Discrete diffraction: what three waveguides already show

Light launched into one guide of a uniform, infinite array spreads at a constant rate. The fraction of power in guide n and the root-mean-square (rms) spread are

Pₙ(z) = Jₙ(2κz)²,  σ∞(z) = √2 κz.

Here Jₙ is the Bessel function of the first kind, κ is the coupling between neighbours, and σ∞ is counted in guide pitches from the input guide. Three guides suffice to produce the factor √2. Their spread is σ₃ = |sin(√2 κz)|, so the two results are tied by σ₃ = |sin σ∞|.

Model and conventions

The model is a silicon nitride array at a vacuum wavelength of 800 nm. The premises are:

• Each guide carries one mode, and all guides have the same propagation constant β.
• The guide modes are treated as orthogonal, and there is no loss.
• Coupling joins nearest neighbours alone. It is real, positive and equal for every pair.
• All power enters guide 0 at z = 0.

The field in guide n varies as aₙ(z) exp(iβz − iωt). The amplitudes are normalised so that Pₙ = |aₙ|² is the fraction of the total power. They obey

daₙ/dz = iκ(aₙ₋₁ + aₙ₊₁).

The rms spread is σ = √(Σ n²Pₙ). For the numbers, the coupling is assumed to be κ = 2 per mm and the pitch is assumed to be 1500 nm.

Why three guides are the minimum

Two guides have the solution a₀ = cos(κz), a₁ = i sin(κz). The rms distance from the input guide is then |sin(κz)|, which starts as κz. The factor √2 is missing because the input guide has one neighbour instead of two. The smallest array with a neighbour on each side of the input has guides −1, 0 and 1.

Closed solution for three guides

The equations are

da₋₁/dz = iκa₀
da₀/dz = iκ(a₋₁ + a₁)
da₁/dz = iκa₀.

The difference a₁ − a₋₁ has zero derivative and starts at zero, so a₁ = a₋₁ at every z. Define the even combination s = (a₋₁ + a₁)/√2. The three equations reduce to two:

da₀/dz = i√2κ s,  ds/dz = i√2κ a₀.

This is a pair of coupled modes with coupling √2κ. With a₀(0) = 1 and s(0) = 0 the solution is

a₀ = cos(√2κz),  a₁ = a₋₁ = (i/√2) sin(√2κz).

The powers are therefore

P₀ = cos²(√2κz),  P₁ = P₋₁ = ½ sin²(√2κz).

They add up to 1. The outer guides lie one pitch from the input, so σ₃² = P₁ + P₋₁ and

σ₃ = |sin(√2κz)|.

For small κz this starts as √2κz. The factor √2 is the enhanced coupling of one guide to the even combination of its two neighbours.

The same solution as a beat of supermodes

Insert aₙ = sin[q(n + 2)] exp(iδz) into the equations for the amplitudes. The sum of the two neighbouring sines gives δ = 2κ cos q. The amplitude must vanish at the missing guides n = −2 and n = 2, which requires sin(4q) = 0. The nonzero patterns have q = π/4, π/2 and 3π/4, with

δ = √2κ, 0 and −√2κ.

The middle pattern is zero at guide 0, so the launch does not excite it. The other two are excited equally, and their beat is a₀ = cos(√2κz). A shift δ in propagation constant corresponds to a shift δλ/(2π) in effective index. In this model the two excited supermodes lie 3.60 × 10⁻⁴ above and below the index of the isolated guide.

Closed solution for the infinite array

The trial solution is aₙ = iⁿJₙ(2κz). The Bessel recurrence 2Jₙ′(x) = Jₙ₋₁(x) − Jₙ₊₁(x) gives

daₙ/dz = κiⁿ[Jₙ₋₁(2κz) − Jₙ₊₁(2κz)].

The right-hand side iκ(aₙ₋₁ + aₙ₊₁) gives the same expression. At z = 0 the function J₀ equals 1 and all other orders vanish, so the launch condition holds too. This proves Pₙ = Jₙ(2κz)².

For the spread, start from the generating function

Σ Jₙ(x) exp(inθ) = exp(ix sin θ),

where n runs over all integers. Differentiate with respect to θ and divide by i:

Σ nJₙ(x) exp(inθ) = x cos θ exp(ix sin θ).

By Parseval's theorem, the sum of the squared coefficients equals the average of the squared modulus over one period of θ. The average of cos²θ is ½, so

Σ n²Jₙ(x)² = x²/2.

With x = 2κz this becomes σ∞² = 2κ²z², hence σ∞ = √2κz for every z ≥ 0.

How the two solutions are connected

The three-guide array can be built exactly from infinite-array solutions. Take an infinite array and launch amplitude (−1)ᵐ into each guide 4m, where m is any integer. This input is odd under reflection about guide 2 and about guide −2. The equations preserve that symmetry, so guides 2 and −2 stay dark. Guides −1, 0 and 1 then obey the three-guide equations with the right input.

By linearity, the three-guide amplitudes are sums over these sources:

aₙ = iⁿ Σ (−1)ᵐ Jₙ₋₄ₘ(2κz),  n = −1, 0, 1.

For the central guide this reads

cos(√2κz) = J₀(2κz) − 2J₄(2κz) + 2J₈(2κz) − …

The first term is the infinite array. The others are the reflections from the two ends. The first reflection term, −2J₄(2κz), starts as −(κz)⁴/12, so the central amplitudes agree through third order in κz.

With u = κz, the powers through fourth order are:

Three guides: P₀ = 1 − 2u² + (4/3)u⁴, P₁ = u² − (2/3)u⁴
Infinite array: P₀ = 1 − 2u² + (3/2)u⁴, P₁ = u² − u⁴, P₂ = u⁴/4

In the infinite array, guides ±1 contribute 2u² − 2u⁴ to σ². Guides ±2 contribute 2 · 4 · u⁴/4 = 2u⁴, which cancels the fourth-order term and leaves 2u². Three guides lack this contribution, and their squared spread is 2u² − (4/3)u⁴ to the same order.

Numbers

The table uses the assumed coupling. Each pair of entries gives three guides first and the infinite array second. The spread σ is in pitches.

z (mm) | P₀: three, infinite | P₁: three, infinite | σ: three, infinite
0.05 | 0.9801, 0.9801 | 0.0099, 0.0099 | 0.1410, 0.1414
0.1 | 0.9221, 0.9224 | 0.0389, 0.0384 | 0.2791, 0.2828
0.2 | 0.7127, 0.7162 | 0.1436, 0.1360 | 0.5360, 0.5657
0.4 | 0.1810, 0.2074 | 0.4095, 0.3248 | 0.9050, 1.1314

The ratio of the spreads is σ₃/σ∞ = |sin x|/x with x = √2κz. Between x = 0 and x = π this ratio falls steadily, since the derivative of sin x / x has the sign of x cos x − sin x, which is negative there. From x = π onward the ratio is at most 1/π. A permitted fractional shortfall of 0.01 therefore sets one maximum length, 0.0867 mm in this model.

The central guide of the three first empties at

L = π/(2√2κ),

which is 0.555 mm here. At that length σ₃ is one pitch, or 1500 nm. The infinite array has σ∞ = π/2 pitches, or 2356 nm. A fraction 0.379 of its power has passed beyond guides ±1.

At 2L all power in the three-guide array is back in the central guide, while σ∞ has grown to π pitches. The difference in long-range behaviour follows from the ends. In an array with guides −M to M, the spread cannot exceed M pitches, so no finite array follows σ = √2κz at every length.

The two spreads leave zero along the same line and then part: σ₃ turns over at L and returns to zero at 2L, while σ∞ keeps rising at a constant rate. Both are plotted against z for the assumed coupling κ = 2 per mm.

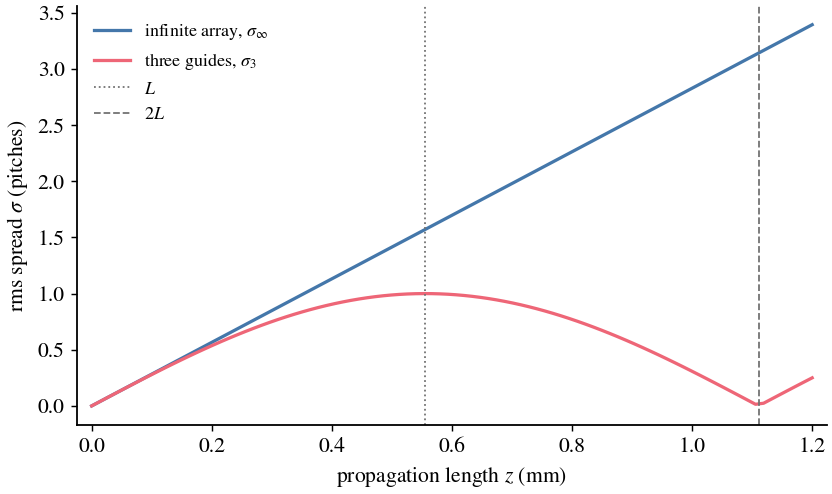

Using a three-guide reading

Since √2κz = σ∞, the three-guide power is P₀ = cos²σ∞. For a length z below L this can be inverted without ambiguity:

σ∞ = arccos √P₀,  κ = arccos(√P₀)/(√2z).

A three-guide test structure thus gives the spread of an infinite array of the same coupling and length, under the premises above.

Take a made-up reading P₀ = 0.6 at z = 0.2 mm, with z known to be below L. It gives κ = 2.421 per mm and an infinite-array spread of 0.6847 pitches. Inserting the same reading into the infinite-array formula P₀ = J₀(2κz)², on its first falling branch, would give κ = 2.446 per mm. This value is too large because the formula leaves out the reflections from the ends.

Summary

Three guides: P₀ = cos²(√2κz), P₁ = P₋₁ = ½ sin²(√2κz), σ₃ = |sin(√2κz)|
Infinite array: Pₙ = Jₙ(2κz)², σ∞ = √2κz
Link: σ₃ = |sin σ∞|